# Appendix: A one-site model of the etch-rate ceiling set by vapour pressure and pumping

## A.1 Premises and conventions

An aluminium film of exposed area $A$ and atomic number density $n_s$ is converted by chlorine into AlCl₃, a molecule of mass $m$ that carries one metal atom. The dimer Al₂Cl₆ is left out until Section A.6. Let $J$ be the net number of product molecules leaving the surface per unit area and time. In a steady state the amount of product on the surface is constant, so the metal recedes at the rate $R=J/n_s$.

Four premises define the problem.

1. Surface, gas and walls share one temperature $T$. The product vapour is an ideal Maxwellian gas of uniform number density $n$ and partial pressure $p=nk_BT$.
2. The pump removes $S_p n$ molecules per unit time, $S_p$ being the pumping speed for the product at the chamber. The feed contains no product, the walls neither take it up nor release it, and it does not react in the gas.
3. A product molecule that strikes the etched surface condenses with probability $c$, where $0<c\le 1$, whatever the state of that surface.
4. Product leaves the surface by thermal evaporation. The gross flux is at most that from the bulk condensed product, which has vapour pressure $p_v$ and evaporates at a rate independent of the vapour above it.

Integration over the velocity component $u$ normal to the surface gives the incident flux

$$
n\int_0^\infty u\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/2k_BT}\,du=\frac{nv}{4}=\frac{p}{\sqrt{2\pi mk_BT}},\qquad v=\sqrt{\frac{8k_BT}{\pi m}},
\tag{A1}
$$

where $v$ is the mean speed. Over the bulk product in equilibrium the density is $n_v=p_v/k_BT$, and evaporation cancels condensation. The gross evaporation flux of the bulk product is therefore $cn_vv/4$, and $c$ is also its evaporation coefficient. We define two flux scales, their ratio and the saturation $s$ of the vapour:

$$
J_0=\frac{cn_vv}{4},\qquad J_p=\frac{S_pn_v}{A},\qquad x=\frac{J_0}{J_p}=\frac{cAv}{4S_p},\qquad s=\frac{n}{n_v}.
\tag{A2}
$$

Here $J_0$ is the flux from the bulk product into vacuum, and $J_p$ is the flux that the pump would carry away, per unit etched area, from a saturated chamber.

## A.2 The general bound

By premise 4 the gross evaporation flux can be written $aJ_0$ with $0\le a\le1$. By premise 3 the returning flux is $sJ_0$. The balances at the surface and in the chamber read

$$
J=J_0(a-s),\qquad J=J_p\,s .
\tag{A3}
$$

Their solution is

$$
s=\frac{ax}{1+x},\qquad J=aJ^*,\qquad J^*=\frac{J_0}{1+x}.
\tag{A4}
$$

Since $a\le1$, the steady etch rate obeys

$$
R\le R^*=\frac{c\,p_v}{n_s\sqrt{2\pi mk_BT}\,\left(1+\dfrac{cAv}{4S_p}\right)} .
\tag{A5}
$$

The ceiling can be split into two terms,

$$
\frac1{R^*}=\frac1{R_0}+\frac1{R_p},\qquad R_0=\frac{c\,p_v}{n_s\sqrt{2\pi mk_BT}},\qquad R_p=\frac{S_p\,p_v}{n_sAk_BT}.
\tag{A6}
$$

For $x\to0$ the ratio $R^*/R_0$ tends to one, and evaporation sets the ceiling. For $x\to\infty$ the ratio $R^*/R_p$ tends to one, and the ceiling becomes independent of $c$ and $m$ and inversely proportional to the exposed area. The argument leaves $a$ undetermined. The following model computes it and shows that the ceiling can be approached as closely as desired.

## A.3 One site and one gas volume

The surface is divided into identical, independent sites of areal density $\sigma$. The state of a site is the number $h=0,1,2,\dots$ of product molecules stacked on the metal. All sites see the same density $n$, which is treated as a variable without fluctuations, so one site represents the whole surface. Three processes change $h$.

| Process | Transition | Rate per site |
|---|---|---|
| Etching of bare metal | $0\to1$ | $g$ |
| Condensation | $h\to h+1$ for $h\ge0$ | $w=cnv/(4\sigma)$ |
| Evaporation | $h\to h-1$ for $h\ge1$ | $k_e=J_0/\sigma$ |

The constant $g$ contains the supply of chlorine and the reaction kinetics. One molecule of product is taken to block the reaction on its site. A covered site evaporates like the bulk product and a bare site emits nothing, so premise 4 is met. The rate $w$ does not depend on $h$, so premise 3 is met. The dimensionless rates are $w/k_e=s$ and $\gamma=g/k_e$.

The probabilities $P_h$ obey the master equation

$$
\begin{aligned}
\dot P_0&=k_eP_1-(g+w)P_0,\\
\dot P_1&=(g+w)P_0+k_eP_2-(w+k_e)P_1,\\
\dot P_h&=wP_{h-1}+k_eP_{h+1}-(w+k_e)P_h\qquad(h\ge2).
\end{aligned}
\tag{A7}
$$

The stack on a covered site grows at the mean rate $w-k_e$, which changes sign at $n=n_v$. The parameter $p_v$ is thus the pressure at which a thick layer of the model neither grows nor shrinks.

## A.4 Solution in closed form

In the steady state the first line of (A7) makes the net probability current between $h=0$ and $h=1$ vanish. Each following line passes this condition on to the next pair of levels. Hence $P_1=(\gamma+s)P_0$, and $P_{h+1}=sP_h$ for $h\ge1$. For $s<1$ the geometric series can be summed, and normalisation gives

$$
P_0=\frac{1-s}{1+\gamma},\qquad P_h=(\gamma+s)\,s^{h-1}P_0\quad(h\ge1).
\tag{A8}
$$

The covered fraction $\theta$ and the mean height $\bar h$ are

$$
\theta=1-P_0=\frac{\gamma+s}{1+\gamma},\qquad \bar h=\sum_{h\ge1}hP_h=\frac{\theta}{1-s}.
\tag{A9}
$$

Metal is consumed on bare sites, so the etch flux is

$$
J=\sigma gP_0=J_0\,\frac{\gamma}{1+\gamma}\,(1-s).
\tag{A10}
$$

The net evaporation flux is $\sigma(k_e\theta-w)=J_0(\theta-s)$, which by (A9) equals (A10). Comparison with (A3) identifies the undetermined factor of the general argument: $a=\theta$.

The chamber balance $s=J/J_p$ closes the problem. Inserting it into (A10) and using $\gamma J_0=\sigma g$ gives

$$
\frac1J=\frac1{\sigma g}+\frac1{J_0}+\frac1{J_p},\qquad\text{or}\qquad \frac1R=\frac{n_s}{\sigma g}+\frac1{R^*}.
\tag{A11}
$$

Reaction, evaporation and pumping each contribute one reciprocal flux. Because $J<J_p$, the saturation is below one for every $g$, as the summation required. The remaining quantities follow from (A4):

$$
\frac{R}{R^*}=\theta=\frac{g}{g+g_{1/2}},\qquad g_{1/2}=\frac{k_e}{1+x},\qquad s=\frac{\theta x}{1+x}.
\tag{A12}
$$

Comparison with the general statement gives four results.

- For every finite $g$ the rate lies below $R^*$, and the fraction of the ceiling that is reached equals the covered fraction of the surface.
- For $g\to\infty$ the rate tends to the right-hand side of (A5), including the pumping factor. No smaller bound can therefore follow from premises 1 to 4.
- The response to the chemistry is $d\ln R/d\ln g=1-\theta$. It falls to one half at $g=g_{1/2}$ and to zero at the ceiling.
- At the ceiling $s=x/(1+x)$ and $\bar h=1+x$. Slower pumping thickens the product layer while the vapour stays undersaturated.

## A.5 Why the ladder of levels cannot be cut off

Suppose that a site holds at most $H$ molecules and reflects those that arrive when it is full. The ratios of successive probabilities are unchanged up to $h=H$. With $\Sigma_H=1+s+\dots+s^{H-1}$, normalisation gives $P_0=1/[1+(\gamma+s)\Sigma_H]$, and so

$$
J=\frac{J_0\,\gamma}{1+(\gamma+s)\Sigma_H}\;\longrightarrow\;\frac{J_0}{\Sigma_H}\qquad(\gamma\to\infty).
\tag{A13}
$$

In this limit the chamber balance $J=J_ps$ becomes

$$
s+s^2+\dots+s^H=x .
\tag{A14}
$$

The left-hand side increases with $s$. At $s=x/(1+x)$ the infinite series equals $x$, so the finite sum is smaller than $x$. The root $s_H$ therefore exceeds $x/(1+x)$, and the limiting rate exceeds $R^*$ by the factor $s_H(1+x)/x$.

For a two-level site, $H=1$, the root is $s_1=x$ and the limiting flux is $J_0$: the pump has dropped out. For three levels the root is $s_2=(\sqrt{1+4x}-1)/2$. In general the vapour becomes supersaturated, $s_H>1$, when $x>H$. A full site that reflects molecules violates premise 3, which is why these rates can exceed (A5). Within this family of models the unbounded ladder is the smallest that reproduces the ceiling.

## A.6 The dimer vapour

Consider first a product that leaves entirely as Al₂Cl₆. The model of Section A.3 applies with $h$ counting dimers and $g$ the rate at which a bare site forms one. The molecular mass is $2m$, the mean speed is $v/\sqrt2$, and each molecule carries two metal atoms, so $R=2J/n_s$. With the subscript $d$ marking dimer quantities, the ceiling is

$$
R_d^*=\frac{2c_d\,p_{v,d}}{n_s\sqrt{4\pi mk_BT}\,(1+x_d)},\qquad x_d=\frac{c_dAv}{4\sqrt2\,S_{p,d}} .
\tag{A15}
$$

If the two model vapours have equal vapour pressure, evaporation coefficient and pumping speed, then $x_d=x/\sqrt2$ and

$$
\frac{R_d^*}{R^*}=\frac{2(1+x)}{\sqrt2+x}.
\tag{A16}
$$

This ratio rises monotonically from $\sqrt2$ at $x=0$ to 2 as $x\to\infty$. In the first limit the lower speed of the dimer offsets part of its doubled load. In the second the pump removes equal numbers of molecules of either kind.

Now let both species leave the same surface, each obeying premises 1 to 4 with its own partial saturation pressure. The argument of Section A.2 holds for each separately, and the metal fluxes add, so $R\le R^*+R_d^*$.

This sum relies on the absence of gas reactions. Let the gas instead transfer a net number $Q$ of aluminium atoms from monomers to dimers per unit time and etched area, with both species evaporating at their bulk rates. The balances become

$$
J_0(1-s)=J_ps+Q,\qquad 2J_{0,d}(1-s_d)+Q=2J_{p,d}\,s_d .
$$

The pumped metal flux is $n_sR=J_ps+2J_{p,d}s_d$, which gives

$$
R=R^*+R_d^*+\frac{Q}{n_s}\left(\frac1{1+x_d}-\frac1{1+x}\right).
\tag{A17}
$$

For $x_d<x$, net dimerisation raises the rate above the sum of the separate ceilings, and net dissociation lowers it.

## A.7 Numerical example

The conditions are $T$ = 330 K, $A$ = 0.07 m² and $S_p$ = 0.25 m³/s. Atomic masses of 26.98 amu for Al and 35.45 amu for Cl give $m$ = 133.33 amu. The assumed model parameters are $p_v$ = 1 Pa, $c$ = 0.1, $n_s$ = 6.0 × 10²⁸ m⁻³ and $\sigma$ = 5.0 × 10¹⁸ m⁻². All results below belong to this model and are not measured properties of aluminium or its chloride.

For the monomer, $v$ = 229 m/s and $x$ = 1.60. The two rates in (A6) are $R_0$ = 20.9 nm/s and $R_p$ = 13.1 nm/s, and the ceiling is $R^*$ = 8.04 nm/s. The site evaporates at $k_e$ = 251 s⁻¹, and half the ceiling is reached at $g_{1/2}$ = 96.5 s⁻¹. Equations (A9), (A11) and (A12) give the following steady states for four assumed values of $g$ and for the limit.

| $g$ (s⁻¹) | $\theta=R/R^*$ | $s$ | $\bar h$ | $R$ (nm/s) |
|---|---|---|---|---|
| 10 | 0.0939 | 0.0578 | 0.0996 | 0.755 |
| 100 | 0.509 | 0.313 | 0.741 | 4.09 |
| 1000 | 0.912 | 0.562 | 2.08 | 7.34 |
| 10000 | 0.990 | 0.610 | 2.54 | 7.97 |
| $\infty$ | 1 | 0.616 | 2.60 | 8.04 |

The first tenfold increase of $g$ multiplies the rate by 5.42, and the last by 1.09. Ladders cut off at $H$ = 1, 2, 5 and 10 would give limiting rates of 2.602, 1.398, 1.044 and 1.003 times $R^*$. Since $x>1$, the two-level site would also supersaturate the chamber.

The next table varies the pumping speed. The dimer column treats a pure dimer vapour with the same assumed $p_v$ and $c$ and the same $S_p$.

| $S_p$ (m³/s) | $x$ | $R^*$ (nm/s) | $R_d^*$ (nm/s) | $R_d^*/R^*$ |
|---|---|---|---|---|
| 0.05 | 8.01 | 2.32 | 4.44 | 1.91 |
| 0.25 | 1.60 | 8.04 | 13.9 | 1.73 |
| 1 | 0.401 | 14.9 | 23.1 | 1.54 |
| 5 | 0.0801 | 19.4 | 28.0 | 1.45 |
| $\infty$ | 0 | 20.9 | 29.6 | 1.41 |

By (A5), doubling $S_p$ multiplies the monomer ceiling by $2(1+x)/(2+x)$, and doubling $c$ multiplies it by $2(1+x)/(1+2x)$. The first factor is the larger when $x>1$. At $S_p$ = 0.25 m³/s the two factors are 1.44 and 1.24, so the ceiling of this model chamber gains more from doubling the pumping speed than from doubling the evaporation coefficient.

The etch rate of the monomer model is plotted against $S_p$ for $g$ = 10 s⁻¹, for $g$ = 100 s⁻¹ and at the ceiling, with all other parameters as above. The ceiling $R^*$ follows $R_p$ at slow pumping and levels off towards $R_0$ = 20.9 nm/s at fast pumping; the two limits cross at $x=1$, where $S_p$ = 0.401 m³/s. The rates for finite $g$ stay below the ceiling and level off at lower pumping speeds, because the reaction term in (A11) does not depend on the pump.

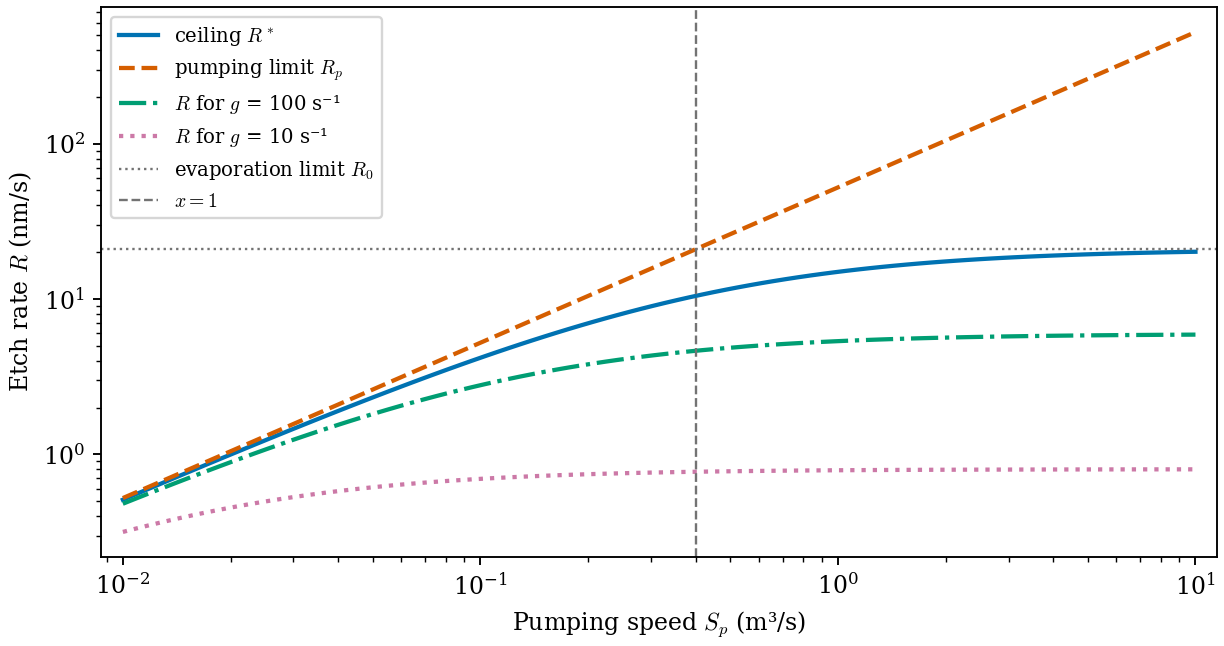

